# Restricted optical sum rule and spectral weight transfer

## Model and conventions

Electrons of charge $q=-e$ occupy one orbital per site of a hypercubic lattice with $N$ sites, spacing $a$ and volume $V$. The Hubbard Hamiltonian is

$$H=T+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad T_x=-t(B+B^\dagger),\qquad B=\sum_{i,s}c^\dagger_{i+\hat x,s}c_{is}.$$

Here $t>0$, $U\ge0$, $s$ is the spin index, and $T$ is the sum of $T_x$ and the like terms for the other axes. The band energy is $\varepsilon_k=-2t\sum_\alpha\cos k_\alpha a$, and $v_k=\hbar^{-1}\partial\varepsilon_k/\partial k_x$ is the band velocity along $x$. Angle brackets denote equilibrium averages, and $K_x=\langle T_x\rangle$ is the kinetic energy of the bonds along $x$. The operator $I=it(B-B^\dagger)$ is the current in units of energy. On a periodic lattice it equals $(\hbar/a)\sum_{ks}v_kn_{ks}$.

Units are SI and time is written $\tau$. The real part of the linear conductivity for a uniform field along $x$ is $\sigma_1(\omega)$. Define

$$W=\int_0^\infty\sigma_1(\omega)\,d\omega,\qquad C=\frac{e^2a^2}{\hbar^2V}.$$

A term proportional to $\delta(\omega)$ enters $W$ with half its weight, and this contribution is the Drude part $W_D$. The sum rule is called restricted because $W$ counts the transitions within the single band of $H$.

## Statement

**Sum rule.** For any $U$, filling and temperature,

$$W=\frac{\pi e^2a^2}{2\hbar^2V}(-K_x)=\frac{\pi C}{2}(-K_x).\tag{1}$$

**Correlated metal.** In dynamical mean-field theory (DMFT) the self-energy $\Sigma$ and the irreducible particle–hole vertex are independent of momentum. Take a paramagnetic Fermi liquid at zero temperature, with

$$\Sigma(\nu)=\Sigma(0)+(1-1/Z)\,\nu+O(\nu^2),\tag{2}$$

where the energy $\nu$ is measured from the chemical potential $\mu$ and $Z$ is the quasiparticle weight. By Luttinger's theorem, $\varepsilon_F=\mu-\Sigma(0)$ is the Fermi energy of the noninteracting band at the same filling. Then

$$W_D=ZW_0,\qquad W_0=\frac{\pi e^2}{2}\Phi(\varepsilon_F),\qquad \Phi(\varepsilon)=\frac2V\sum_kv_k^2\,\delta(\varepsilon-\varepsilon_k).\tag{3}$$

The band value $W_0$ is the whole weight at $U=0$.

**Mott insulator.** Take one electron per site and $t\ll U$, with the thermal population confined to the $2^N$ low-lying spin states. To leading order in $t/U$, with $J=4t^2/U$, the kinetic energy per bond is $2J(\langle\mathbf S_i\cdot\mathbf S_j\rangle-\tfrac14)$, so that

$$K_x=-2J\sum_{\langle ij\rangle\parallel x}\langle P_{ij}\rangle,\qquad W=\pi CJ\sum_{\langle ij\rangle\parallel x}\langle P_{ij}\rangle,\qquad W_D=0.\tag{4}$$

The spins are dimensionless, each bond is counted once, and $P_{ij}=\tfrac14-\mathbf S_i\cdot\mathbf S_j$ projects on the singlet of the bond. The weight falls as $t^2/U$ and follows the nearest-neighbour spin correlation.

## The band value

At $U=0$ and zero temperature the kinetic energy is $K_x^0=-4t\sum_k\cos(k_xa)\,\theta(\varepsilon_F-\varepsilon_k)$, with $\theta$ the unit step. Since $\partial^2\varepsilon_k/\partial k_x^2=2ta^2\cos k_xa$, an integration by parts over the periodic Brillouin zone gives

$$-a^2K_x^0=2\sum_k\theta(\varepsilon_F-\varepsilon_k)\frac{\partial^2\varepsilon_k}{\partial k_x^2}=\hbar^2V\,\Phi(\varepsilon_F).$$

Hence the quantity defined in (3) is $W_0=(\pi C/2)(-K_x^0)$, the right side of (1) for the free band.

## First derivation: summing the optical transitions

### Sum rule from a double commutator

Take open boundaries, and let $X=\sum_ix_in_i$, where $x_i$ is the coordinate of site $i$ in units of $a$ and $n_i$ is its electron number. A field $\mathcal E_0\cos\omega\tau$ adds $-qaX\mathcal E_0\cos\omega\tau$ to $H$. Let $|n\rangle$ be the eigenstates of $H$, with thermal probabilities $p_n$ and energy differences $E_{mn}=E_m-E_n$. By the golden rule, absorption minus stimulated emission takes from the field the power

$$\hbar\omega\,\frac{2\pi}{\hbar}\Big(\frac{ea\mathcal E_0}{2}\Big)^2\sum_{n,m}(p_n-p_m)|X_{mn}|^2\,\delta(E_{mn}-\hbar\omega).$$

This power equals $V\sigma_1\mathcal E_0^2/2$, so for $\omega>0$

$$\sigma_1(\omega)=\pi\hbar C\sum_{n,m}(p_n-p_m)E_{mn}|X_{mn}|^2\,\delta(E_{mn}-\hbar\omega).\tag{5}$$

Every term is non-negative, because $p_n\ge p_m$ when $E_m>E_n$. Integration over $\omega$ selects the pairs with $E_{mn}>0$. Exchanging the labels $n$ and $m$ in the term with $p_m$ turns the result into a sum over all pairs:

$$W=\pi C\sum_{n,m}p_nE_{mn}|X_{mn}|^2=\frac{\pi C}{2}\big\langle[X,[H,X]]\big\rangle.\tag{6}$$

The last equality follows by inserting a complete set of states in $[X,[H,X]]=2XHX-X^2H-HX^2$.

The interaction is built from site occupations and commutes with $X$, as does the hopping along the other axes. The operator $B$ raises $X$ by one, so $[X,B]=B$ and $[X,B^\dagger]=-B^\dagger$. Therefore

$$[H,X]=t(B-B^\dagger)=-iI,\qquad [X,[H,X]]=t(B+B^\dagger)=-T_x.\tag{7}$$

Inserting (7) in (6) proves (1).

### Drude part from the current correlation function

By (7), $I_{mn}=iE_{mn}X_{mn}$. The factor $E_{mn}|X_{mn}|^2$ in (5) is thus $|I_{mn}|^2/\hbar\omega$, and $\sigma_1$ is the spectral function of the current correlation divided by frequency. Evaluate this correlation on the infinite lattice, with the Green function

$$G_k(\nu)=\frac1{\nu+\mu-\varepsilon_k-\Sigma(\nu)}.$$

Because the irreducible vertex carries no momentum dependence, each vertex correction ends in a free sum of the form $\sum_kv_kG_k(\nu)G_k(\nu')$. The Green functions are even in $k_x$ and $v_k$ is odd, so this sum vanishes. What remains is the product of two spectral functions $\rho(\varepsilon_k,\nu)=-\operatorname{Im}G_k(\nu)/\pi$. At zero temperature the initial energy lies below the Fermi level and the final energy above it:

$$\sigma_1(\omega)=\pi e^2\hbar\int d\varepsilon\,\Phi(\varepsilon)\int_{-\hbar\omega}^0\frac{d\nu}{\hbar\omega}\,\rho(\varepsilon,\nu)\,\rho(\varepsilon,\nu+\hbar\omega).\tag{8}$$

To resolve the peak at zero frequency, add a constant $-i\Gamma$ to $\Sigma$. The Drude part is the weight below a cutoff frequency, with $\Gamma\to0$ taken first and the cutoff sent to zero afterwards. Both energy arguments in (8) then tend to zero, and (2) gives

$$\rho(\varepsilon,\nu)=\frac Z\pi\,\frac{\gamma}{[\nu-Z(\varepsilon-\varepsilon_F)]^2+\gamma^2},\qquad\gamma=Z\Gamma.$$

In this limit $\rho$ is concentrated at $\varepsilon_F$, so a continuous $\Phi$ can be replaced by $\Phi(\varepsilon_F)$. The integral over $\varepsilon$ is a convolution of two Lorentzians, whose half-widths add:

$$\int d\varepsilon\,\rho(\varepsilon,\nu)\,\rho(\varepsilon,\nu+\hbar\omega)=\frac Z\pi\,\frac{2\gamma}{(\hbar\omega)^2+4\gamma^2}.$$

The two residues supply $Z^2$, and the change of variable to $Z(\varepsilon-\varepsilon_F)$ supplies $1/Z$. The result does not depend on $\nu$, so the average over $\nu$ in (8) leaves it unchanged:

$$\sigma_1(\omega)=Ze^2\Phi(\varepsilon_F)\,\frac{2\gamma\hbar}{(\hbar\omega)^2+4\gamma^2}.$$

The last factor integrates to $\pi/2$ over positive frequencies for every $\gamma$, and its weight collapses onto $\omega=0$ as $\gamma\to0$. This proves (3).

### Insulator from the transitions across the gap

Let $|\chi\rangle$ be the singly occupied state to which a low-lying eigenstate $|\psi\rangle$ reduces as $t/U\to0$. One hop creates an empty site and a doubly occupied site at the cost $U$, so first-order perturbation theory gives

$$|\psi\rangle=|\chi\rangle-\frac1UT|\chi\rangle+O(t^2/U^2).$$

All singly occupied states have the same value of $X$. Choose the origin so that this value is zero. Then $XT|\chi\rangle=[X,T]|\chi\rangle$, and (7) gives

$$X|\psi\rangle=-\frac iU\,I|\chi\rangle+O(t^2/U^2).$$

The vector $I|\chi\rangle$ has one doubly occupied site, so it is made of states with excitation energy $U+O(t)$. The remainder enters (6) at higher order in $t/U$. To leading order the first form of (6) is therefore

$$W=\frac{\pi C}{U}\,\langle\chi|I^2|\chi\rangle,$$

averaged over the populated spin states.

Hops on different bonds, or in opposite directions on one bond, leave the empty and doubly occupied sites in different places. They give orthogonal states, and their squared norms add. The Pauli principle forbids a hop between parallel spins, and by spin-rotation symmetry the hop annihilates all three triplets. On the singlet it gives

$$\sum_sc^\dagger_{js}c_{is}\,\frac{c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}-c^\dagger_{i\downarrow}c^\dagger_{j\uparrow}}{\sqrt2}|0\rangle=\sqrt2\,c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}|0\rangle.$$

Each direction contributes $2t^2\langle P_{ij}\rangle$ to the squared norm, and each bond $4t^2\langle P_{ij}\rangle$. This is the weight stated in (4), and (1) converts it into the stated $K_x$. At this order all the weight lies at $\hbar\omega=U+O(t)$, so $W_D=0$.

## Second derivation: response to a vector potential

### Sum rule from a field impulse

Take periodic boundaries, with at least three sites along each axis, and describe the field by a uniform vector potential, $\mathcal E=-dA/d\tau$. The Peierls substitution multiplies $B$ by $e^{i\varphi}$, with $\varphi=qaA/\hbar$:

$$T_x(\varphi)=-t\big(e^{i\varphi}B+e^{-i\varphi}B^\dagger\big)=T_x\cos\varphi-I\sin\varphi.$$

The operator of the current density is

$$j=-\frac1V\frac{\partial H}{\partial A}=\frac{qa}{\hbar V}\,(I\cos\varphi+T_x\sin\varphi).\tag{9}$$

A linear and causal response is described by a real function $g$:

$$\langle j(\tau)\rangle=\int_{-\infty}^\tau g(\tau-\tau')\,\mathcal E(\tau')\,d\tau'.$$

Let $A$ jump from zero to a small value $A_0$ at $\tau=0$. The field is the impulse $-A_0\delta(\tau)$, and the current that follows is $-A_0g(\tau)$.

The Hamiltonian stays bounded during the jump, so the state immediately afterwards is still the equilibrium state. In that state $\langle I\rangle=0$ by time-reversal symmetry. To first order in $A_0$, equation (9) gives $\langle j(0^+)\rangle=CK_xA_0$, that is,

$$g(0^+)=C\,(-K_x).\tag{10}$$

The conductivity is the one-sided Fourier transform of $g$, and its real part is

$$\sigma_1(\omega)=\int_0^\infty g(\tau)\cos\omega\tau\,d\tau=\frac12\int_{-\infty}^\infty g(|\tau|)\,e^{i\omega\tau}d\tau,$$

with undamped terms of $g$ giving delta functions. The function $g(|\tau|)$ is continuous at zero, where Fourier inversion gives $\int_{-\infty}^\infty\sigma_1\,d\omega=\pi g(0^+)$. Since $\sigma_1$ is even, $W=(\pi/2)\,g(0^+)$. With (10) this proves (1).

### Drude part from the energy of a displaced Fermi sea

Let $g_\infty$ be the long-time average of $g$. It contributes $\pi g_\infty\delta(\omega)$ to $\sigma_1$, so $W_D=\pi g_\infty/2$. If the vector potential is raised slowly from zero to $A$, the other parts of $g$ average out and the current left behind is $-g_\infty A$. By the Hellmann–Feynman theorem this current is also $-V^{-1}d\Delta E/dA$, where $\Delta E$ is the energy gained by the adiabatically followed state. Hence

$$\Delta E=\tfrac12Vg_\infty A^2.\tag{11}$$

In Landau's theory of the Fermi liquid, a change $\delta n_{ks}$ of the quasiparticle occupations costs

$$\Delta E=\sum_{ks}Z(\varepsilon_k-\varepsilon_F)\,\delta n_{ks}+\frac12\sum_{ks,k's'}f_{ss'}\,\delta n_{ks}\,\delta n_{k's'}.$$

The quasiparticle energy in the first term is the root $\nu$ of $\nu+\mu-\varepsilon_k-\Sigma(\nu)=0$, with $\Sigma$ from (2). The Landau function $f_{ss'}$ is proportional to the forward-scattering vertex. That vertex is a chain of momentum-independent irreducible vertices joined by propagators whose momenta are summed over, so it depends on neither $k$ nor $k'$.

The Peierls phase replaces $k_x$ by $k_x-qA/\hbar$ in the band energy, and the on-site interaction is unchanged by a common shift of all momenta. Without collisions the occupation of each $k$ is conserved. In terms of the shifted momentum, the Fermi sea is therefore displaced rigidly by $\Delta k=-qA/\hbar$ along $x$. The displacement conserves the number of quasiparticles of each spin, so $\sum_k\delta n_{ks}=0$ and the term with $f_{ss'}$ vanishes.

At a point of the Fermi surface the displacement moves the boundary of the occupied region by $\hbar v_k\Delta k$ in band energy. Filling or emptying this shell costs $\int_0^{\hbar v_k\Delta k}Z\xi\,d\xi=\tfrac12Z(\hbar v_k\Delta k)^2$ per unit density of states. The sum over the surface and both spins is

$$\Delta E=Z\sum_k(\hbar v_k\Delta k)^2\,\delta(\varepsilon_k-\varepsilon_F)=\tfrac12VZe^2\Phi(\varepsilon_F)A^2.$$

Comparison with (11) gives $g_\infty=Ze^2\Phi(\varepsilon_F)$, which proves (3).

### Insulator from a derivative of the free energy

Give each bond its own hopping amplitude $t_{ij}$. Within the singly occupied states the hopping has no first-order matrix elements. In second order an electron hops to a neighbour, at the cost $U$, and an electron hops back along the same bond. The Peierls phases of the two hops cancel, and degenerate perturbation theory gives

$$H_{\rm eff}=-\sum_{\langle ij\rangle}\frac{t_{ij}^2}{U}\sum_{s,s'}\big(c^\dagger_{is}c_{js}c^\dagger_{js'}c_{is'}+i\leftrightarrow j\big).$$

Anticommuting the operators on site $j$ gives

$$\sum_{s,s'}c^\dagger_{is}c_{js}c^\dagger_{js'}c_{is'}=n_i-\sum_{s,s'}c^\dagger_{is}c_{is'}c^\dagger_{js'}c_{js}.$$

For single occupation $n_i=1$, and the last sum is the operator that exchanges the two spins, $\tfrac12+2\,\mathbf S_i\cdot\mathbf S_j$. The right side is thus $2P_{ij}$, and

$$H_{\rm eff}=\sum_{\langle ij\rangle}\frac{4t_{ij}^2}{U}\Big(\mathbf S_i\cdot\mathbf S_j-\frac14\Big).\tag{12}$$

The full Hamiltonian is linear in $t_{ij}$. By the Hellmann–Feynman theorem for the free energy $F$, the kinetic energy of a bond is therefore $K_{ij}=t_{ij}\,\partial F/\partial t_{ij}$. To leading order $F$ is the free energy of $H_{\rm eff}$, which is quadratic in $t_{ij}$. The same theorem applied to (12), at $t_{ij}=t$, gives

$$K_{ij}=2J\Big(\langle\mathbf S_i\cdot\mathbf S_j\rangle-\frac14\Big).$$

Summing over the bonds along $x$ and using (1) gives $K_x$ and $W$ in (4). Since (12) does not contain $A$, equation (11) gives $W_D=0$ at this order.

## Spectral weight transfer

### In the metal

Let the hopping axes be equivalent, so that each carries the same kinetic energy. Among all momentum distributions with $0\le\langle n_{ks}\rangle\le1$ and a given filling, the Fermi sea has the lowest kinetic energy, so (1) gives $W\le W_0$. Since $\sigma_1\ge0$, also $W\ge W_D$. With (3),

$$ZW_0\le W\le W_0,\qquad(1-Z)W_0=(W-W_D)+(W_0-W).$$

The weight lost by the Drude peak thus has two non-negative parts. The first reappears at nonzero frequency. The second leaves the restricted sum, because the interaction raises the kinetic energy.

### With spin correlations

Take a periodic square lattice with the same even number of sites, at least four, along both axes. Every site then has four distinct neighbours, and by symmetry the equilibrium average $\langle P_{ij}\rangle$ is the same on all bonds. When the thermal energy is far above $J$ but the population remains within the spin states, the spins are uncorrelated and $\langle P_{ij}\rangle=\tfrac14$.

The product state of alternating up and down spins has $\langle P_{ij}\rangle=\tfrac12$. By the variational principle applied to (12), the bond average in the ground state is at least as large. For an upper bound, couple one spin to the total spin $\mathbf L$ of its four neighbours, whose quantum number is $\ell\le2$. The eigenvalues of $\mathbf S\cdot\mathbf L$ are $\ell/2$ and, for $\ell>0$, $-(\ell+1)/2$. None lies below $-\tfrac32$, which is $-\tfrac38$ per bond. In the ground state, therefore,

$$\tfrac12\le\langle P_{ij}\rangle\le\tfrac58.$$

By (4), cooling from uncorrelated spins to the ground state multiplies the weight near $\hbar\omega=U$ by a factor between 2 and 5/2.

### With doping

A single bond can be solved for any $U$ and shows the transfer for $U>0$. Place its sites at $x=\pm\tfrac12$, and measure weights in units of $\pi C/2$. By (6), a line from the ground state then has the weight $2E_{m0}|X_{m0}|^2$.

With two electrons, the singlet couples with amplitude $-2t$ to the even combination of the two doubly occupied states. The ground energy is $(U-R)/2$, where $R=\sqrt{U^2+16t^2}$, and the even combination has probability $(1-U/R)/2$. The operator $X$ annihilates the singlet and turns the even combination into the odd one, of energy $U$. There is one line, at $\hbar\omega=(U+R)/2$, with weight

$$(U+R)\,\frac{R-U}{2R}=\frac{8t^2}{R}.$$

This tends to $2J$ for $t\ll U$, as (4) requires for a singlet.

With one electron, the bonding and antibonding levels are $2t$ apart and $|X_{m0}|=\tfrac12$, so the weight is $t$. For $U>0$ the two-electron line lies above $2t$, so adding a hole removes a high-energy line and creates one at $2t$. The gain at low energy exceeds the loss at high energy when $R>8t$, that is, when $U>4\sqrt3\,t$.

How do the weights of the two lines compare as the interaction grows? For a single bond with an assumed $t$ = 0.4 eV, the plot shows the two-electron weight $8t^2/R$ falling from $2t$ at small $U$ and crossing the one-electron weight $t$ at $U$ = 2.77 eV. The leading-order value $2J$ from (4) lies above the exact weight and merges with it for $t\ll U$.

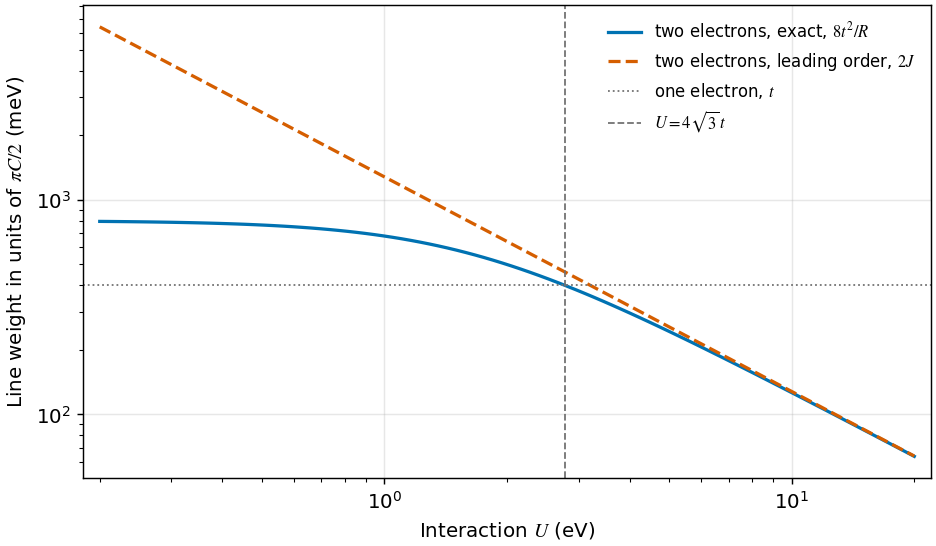

On a lattice with $n_h$ holes per site, take $U\to\infty$, so that double occupation is excluded. The hopping term of a bond then has eigenvalues $\pm t$ if the bond holds one hole, and zero otherwise. Its average is at least $-t$ times the mean number of holes on the bond. Each site belongs to two bonds along $x$, so $-K_x\le2tn_hN$. In this limit the whole weight obeys $W\le\pi CNtn_h$ and vanishes at least linearly with the doping.

## A model layered oxide

As a model of a layered copper oxide, take uncoupled planes, each a large periodic square lattice as above, with the assumed parameters $t$ = 0.4 eV, $U$ = 5 eV and plane spacing $d$ = 0.7 nm. They give $J$ = 128 meV. For the doped metal take $n_h$ = 0.15 and an assumed $Z$ = 0.2. All results below belong to this model.

Express a weight as an energy per site, $w=2W/(\pi CN)$, or as a plasma frequency $\Omega$ defined by $W=\pi\epsilon_0\Omega^2/2$. With $V=Na^2d$ these are related by $(\hbar\Omega)^2=e^2w/(\epsilon_0d)$.

Write $\varepsilon_F=-2tm$ and $\kappa=k_xa$. For $m\ge0$ the Fermi sea is the region $|k_ya|<\arccos(m-\cos\kappa)$ with $|\kappa|<\kappa_0=\arccos(m-1)$, so the filling and the band value are

$$1-n_h=\frac2{\pi^2}\int_0^{\kappa_0}\arccos(m-\cos\kappa)\,d\kappa,$$

$$w_0=\frac{4t}{\pi^2}\int_0^{\kappa_0}\cos\kappa\,\arccos(m-\cos\kappa)\,d\kappa.$$

At half filling $m=0$ and $w_0=8t/\pi^2$. At the chosen doping $m$ = 0.148. The insulator rows of the table use the leading-order result (4), $w=2J\langle P_{ij}\rangle$.

| Case | $w$ (meV) | $\hbar\Omega$ (eV) |
|---|---|---|
| Free band, half filled | 324 | 2.90 |
| Insulator, uncorrelated spins | 64 | 1.29 |
| Insulator, ground state, lower bound | 128 | 1.82 |
| Insulator, ground state, upper bound | 160 | 2.03 |
| Free band, doped | 320 | 2.88 |
| Doped metal, Drude part | 64.0 | 1.29 |

The insulator keeps the fraction $W/W_0=\pi^2(t/U)\langle P_{ij}\rangle$ of the half-filled band value, which in the ground state lies between 0.39 and 0.49. In the doped metal, the weight at nonzero frequency is at most $(1-Z)w_0$ = 256 meV. On a single bond with the same $t$ and $U$, one hole replaces a line of weight 244 meV at 5.12 eV by a line of weight 400 meV at 0.80 eV.

## What each route assumes

**Both routes** assume linear response about equilibrium, one orbital per site, an interaction built from site occupations, and nearest-neighbour hopping. The last premise makes $W$ proportional to $K_x$. A hop over $r$ spacings along $x$ changes $X$ by $r$ and carries the phase $r\varphi$, so it would enter both (7) and (10) with the factor $r^2$. For (3), both use the momentum independence of DMFT, the expansion (2) and Luttinger's theorem. For (4), both use half filling, the leading order in $t/U$ and a population confined to the spin states. Neither uses DMFT for (1) or (4).

**The first route** assumes open boundaries, so that $X$ is defined, and a field that couples to the site positions. It obtains (1) from the golden rule and the completeness of the eigenstates. For the Drude part it assumes that the current correlation has a bulk limit independent of the boundaries, that $\Phi$ is continuous at $\varepsilon_F$, and that the broadening is removed before the frequency cutoff. For the insulator it needs the wave function to first order, and it locates the weight at $\hbar\omega=U+O(t)$.

**The second route** assumes periodic boundaries, the Peierls coupling, causality and an equilibrium state without current. It obtains (1) from the instant after an impulse, without using the excited states. For the Drude part it assumes Landau's energy functional and quasiparticle occupations that follow a slow field without collisions. For the insulator it needs the effective Hamiltonian to second order, and it identifies the kinetic energy of a bond as twice its exchange energy.

With open boundaries, $[X,B]=B$ gives $e^{i\varphi X}T_xe^{-i\varphi X}=T_x(\varphi)$. The couplings of the two routes are then related by a gauge transformation and define the same conductivity.